Active arsenic under four-atom clustering: predicting the response

Take a uniform layer of arsenic in silicon in which m ≥ 2 active atoms bind into one neutral, inactive cluster. Assume an ideal dilute solution in equilibrium, with no other inactive form and no dependence on carriers or point defects. Mass action gives the cluster concentration K C_A^m, where C_A is the active concentration and K is a function of temperature. Each cluster holds m atoms, so the total concentration is

C_T = C_A + m K C_A^m.  (1)

Define C₀ by m K C₀^(m−1) = 1 and put x = C_A/C₀:

x + x^m = C_T/C₀.  (2)

The left side rises from zero without bound, so there is one positive root. The active fraction is f = C_A/C_T = 1/(1 + x^(m−1)).

Our baseline is m = 4 and C_T = 10²¹ cm⁻³ at 1000 °C, with an assumed C₀ = 2 × 10²⁰ cm⁻³; all numerical results belong to this model. Equation (2) gives C_A = 2.76 × 10²⁰ cm⁻³ and f = 0.276.

Predict first: does C_A saturate as C_T grows?

It does not: x grows without bound while f tends to zero. Since m K C_A^m = (1 − f)C_T,

C_A = (1 − f)^(1/m) [C_T/(mK)]^(1/m).

Thus C_A approaches the slowly rising power law [C_T/(mK)]^(1/m) from below. At the baseline that law gives 2.99 × 10²⁰ cm⁻³.

Compared with full activation, C_A = C_T, and with this power law, the solution of (2) lies below both, as the plot shows for m = 4 and C₀ = 2 × 10²⁰ cm⁻³. It follows full activation at low C_T, bends near C_T = C₀, where the two limits cross, and then keeps rising with a slope that tends to 1/4 on the logarithmic axes.

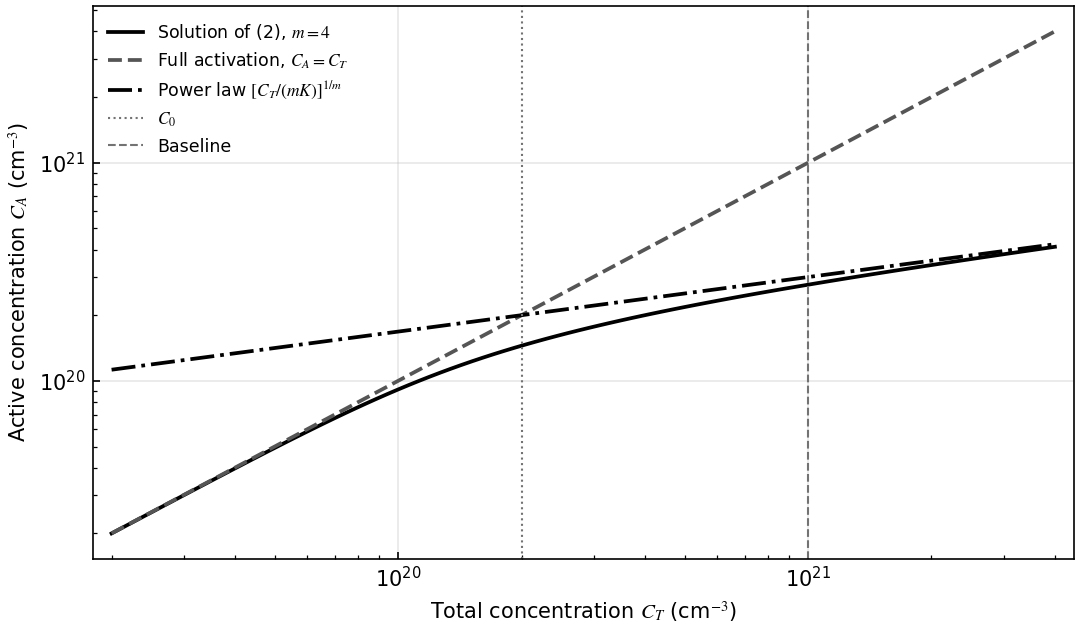

To predict responses, differentiate (1) at fixed m and divide by C_T:

d ln C_A = [d ln C_T − (1 − f) d ln K]/D,  (3)

where D = f + m(1 − f) lies between 1 and m. Each change below starts from the baseline and ends in equilibrium.

1. Double the total concentration. How much more arsenic is active?

The slope 1/D lies between 1/4 and 1, so C_A rises by a factor between 2^(1/4) = 1.19 and 2. Solving (2) gives 1.23. The active fraction falls to 0.170.

2. Spread the original dose over twice the thickness. Does the active dose per area rise or fall?

C_T halves, and C_A falls by a factor between 2^(1/4) and 2. Thickness times C_A therefore rises, by less than 2^(3/4) = 1.68. Solving (2) gives a factor of 1.58.

3. Heat to 1100 °C. Which way does C_A move, and does it change as much as K?

Let cluster formation release an assumed constant enthalpy E = 2 eV per cluster. The van 't Hoff law gives K ∝ exp(E/(k_B T)), with T the absolute temperature and k_B Boltzmann's constant. Heating multiplies K by r = 0.265, so clusters dissolve. In (3), (1 − f)/D is below 1/4, so C_A rises by less than r^(−1/4) = 1.39. With C₀ multiplied by r^(−1/3), equation (2) gives a factor of 1.35.

4. Replace four-atom clusters by three-atom clusters. Is more arsenic active?

The units of K depend on m, so hold C₀ fixed. Because C_T > 2C₀, the root exceeds 1. There x³ < x⁴, so x must rise to satisfy (2). The power law estimates a factor (C_T/C₀)^(1/3 − 1/4) = 1.14; solving (2) gives 1.10. For C_T < 2C₀ the root lies below 1, where x³ > x⁴, and the same change lowers C_A.